\textbf{Question}

Silicon at 1100 K is in equilibrium with a free surface, which exchanges atoms with the self-interstitials inside. A hydrostatic pressure of 1 GPa acts on their concentration $C$ through $V_r-\Omega$, where $V_r$ is the relaxation volume and $\Omega$ the volume per atom. Now replace the pressure by an in-plane biaxial tension $\sigma$. May I insert the mean pressure $p=-2\sigma/3$ into the same formula? I would like a model small enough to solve by hand that shows what becomes of $\Omega$.

\medskip
\textbf{Answer}

No. The relaxation volume responds to the mean stress, but the atom exchanged with the surface responds to the stress normal to that surface. Under in-plane tension this normal stress is zero, so $\Omega$ drops out. One elastic cell with one defect site shows this in closed form.

\medskip
\textbf{The model}

Take a cubic cell of reference volume $V$, with edges along the crystal axes and a free surface normal to $z$. Its variables are the three normal strains $e_x,e_y,e_z$ and a number $n$, which is 0 without the defect and 1 with it. Tensile stress is positive, so pressure means $\sigma_x=\sigma_y=\sigma_z=-p$.

Creating the defect does two things:

\begin{itemize}
\item It pushes equally on all three axes, with a coupling energy $P$ per unit strain.
\item It moves one atom between the site and the surface. The atom counts as a rigid block, so the top face, of reference area $A$, shifts by $s\Omega/A$. For an interstitial the surface loses an atom and $s=-1$; for a vacancy it gains one and $s=+1$.
\end{itemize}

The loads are fixed forces, equal to stress times reference area. With $\theta=e_x+e_y+e_z$, the energy including the loads is
\begin{equation}
\begin{aligned}
H_n={}&nE+\frac V2\Big[C_{11}\sum_i e_i^2+2C_{12}(e_xe_y+e_ye_z+e_ze_x)\Big]\\
&-nP\theta-V\sum_i\sigma_ie_i-ns\Omega\,\sigma_z .
\end{aligned}
\end{equation}
The last term is the work done by the normal load when the top face shifts. The in-plane loads have no such term, because the block leaves the in-plane lengths unchanged.

\medskip
\textbf{Closed solution}

Write $e_i=\theta/3+d_i$ with $\sum_i d_i=0$. The elastic energy splits into
\begin{equation}
\frac V2\Big[B\theta^2+(C_{11}-C_{12})\sum_i d_i^2\Big],
\qquad B=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
The defect couples to $\theta$ and not to the $d_i$. The integrals over the $d_i$ are therefore the same for $n=0$ and $n=1$ and cancel in the ratio of the two partition functions. With the mean stress $\bar\sigma=(\sigma_x+\sigma_y+\sigma_z)/3$, the remaining integral is Gaussian:
\begin{equation}
\int_{-\infty}^{\infty}\! e^{-[VB\theta^2/2-(nP+V\bar\sigma)\theta]/kT}\,d\theta
=\sqrt{\frac{2\pi kT}{VB}}\;
\exp\!\left[\frac{(nP+V\bar\sigma)^2}{2VB\,kT}\right].
\end{equation}
The mean of $\theta$ in state $n$ is $(nP+V\bar\sigma)/(VB)$. The defect thus enlarges the cell by $V_r=P/B$, apart from the block moved at the surface. Dividing the partition functions gives
\begin{equation}
\frac{C}{1-C}=e^{-\Delta G/kT},\qquad
\Delta G=E_0-V_r\bar\sigma-s\Omega\,\sigma_z,
\end{equation}
where $E_0=E-P^2/(2VB)$ and $C$ is the probability that the site holds the defect. A set of independent identical cells has the same $C$ as its mean defect fraction.

The two loadings now differ visibly:
\begin{equation}
\begin{aligned}
\text{pressure:}\quad &\Delta G=E_0+p\,(V_r+s\Omega),\\
\text{biaxial tension:}\quad &\Delta G=E_0-\tfrac23V_r\,\sigma .
\end{aligned}
\end{equation}
Differentiating $\ln C$ gives
\begin{equation}
\begin{aligned}
-kT\,\frac{\partial\ln C}{\partial p}&=(1-C)(V_r+s\Omega),\\
kT\,\frac{\partial\ln C}{\partial\sigma}&=(1-C)\,\tfrac23V_r .
\end{aligned}
\end{equation}

\medskip
\textbf{Numbers for the interstitial}

The compiled elastic constants of silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. They give $B=$ 97.8 GPa, which the model uses at 1100 K. The other parameters are assumed: $P=$ 10 eV, $\Omega=$ 20 \AA$^3$ and $E_0=$ 3.5 eV. Then
\begin{itemize}
\item the relaxation volume is $V_r=$ 16.4 \AA$^3$;
\item the volume that multiplies the pressure is $V_r-\Omega=$ −3.62 \AA$^3$;
\item the unstressed defect fraction is $C_0=$ 9.21 × 10⁻¹⁷.
\end{itemize}

The table compares the two-state solution with the dilute law $C/C_0=e^{-(\Delta G-E_0)/kT}$.

\begin{center}
\begin{tabular}{lccc}
Load & $\Delta G-E_0$ (meV) & $C/C_0$, two-state & $C/C_0$, dilute law\\
\hline
Pressure, 1 GPa & −22.6 & 1.27 & 1.27\\
Biaxial tension, 1 GPa & −68.1 & 2.05 & 2.05
\end{tabular}
\end{center}

With these parameters both loads raise the interstitial fraction. Under pressure, the volume lost at the surface outweighs the expansion around the defect. Under tension, the expansion acts without that competing term.

Your substitution would instead give $C/C_0=e^{2(V_r-\Omega)\sigma/(3kT)}=$ 0.853 for the tension. That is a decrease where the model has an increase. The error is that the substitution spreads the surface atom's volume over all three axes, although the atom changes the height alone.

The two curves for biaxial tension separate from zero load onward: the model's rises, while the one from your substitution falls. The plot shows $C/C_0$ against the load, with the pressure curve for comparison, at 1100 K with $P=$ 10 eV, $\Omega=$ 20 \AA$^3$ and $E_0=$ 3.5 eV held fixed. Pressure also raises the interstitial fraction, but less than an equal biaxial tension does.

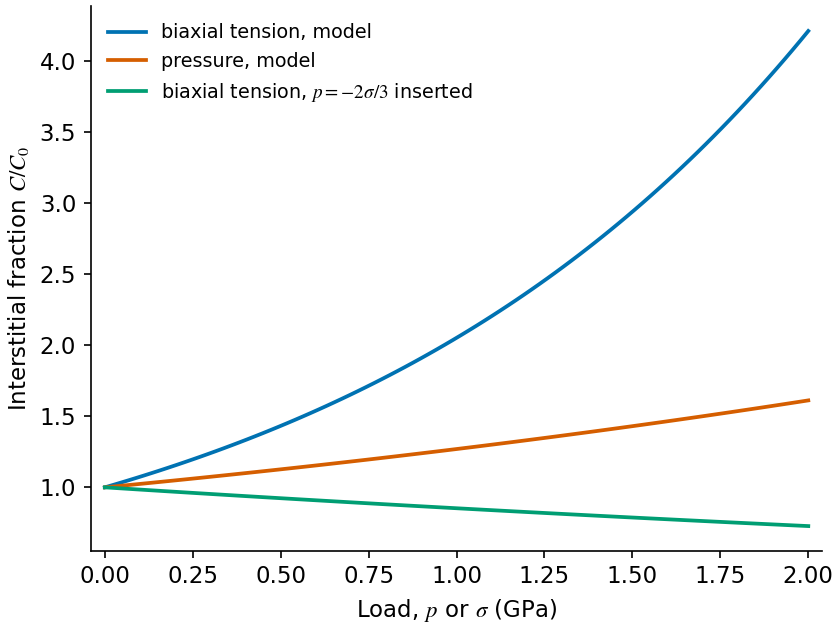

\medskip
\textbf{Comparison with the general statement}

For dilute defects in equilibrium, $C\propto e^{-G_f/kT}$, and the formation free energy changes with stress as
\begin{equation}
dG_f=-\sum_{ij}V^f_{ij}\,d\sigma_{ij},\qquad
V^f_{ij}=\frac{V_r}{3}\,\delta_{ij}+s\Omega\,\delta_{iz}\delta_{jz}.
\end{equation}
The first part of $V^f_{ij}$ is the isotropic relaxation and the second is the atom exchanged at a surface normal to $z$. Inserting the two loadings gives
\begin{equation}
-kT\,\frac{d\ln C}{dp}=V_r+s\Omega,\qquad
kT\,\frac{d\ln C}{d\sigma}=\frac23V_r .
\end{equation}
The small model reproduces both slopes exactly if $\ln C$ is replaced by $\ln[C/(1-C)]$. For $\ln C$ itself the relative difference is $C$, because a single site cannot hold a second defect. At zero load this difference is the value of $C_0$ above.

The two slopes also isolate the surface term:
\begin{equation}
-kT\,\frac{d\ln C}{dp}-\frac32\,kT\,\frac{d\ln C}{d\sigma}=s\Omega .
\end{equation}
The relaxation volume cancels, and the sign of the result tells a vacancy from an interstitial.

The closed solution rests on linear elasticity with the same stiffness in both states, fixed forces, isotropic relaxation, a rigid surface atom and equilibrium with a free surface normal to $z$. Under these premises $\Delta G$ is linear in the load, so the table follows from the slopes without further terms.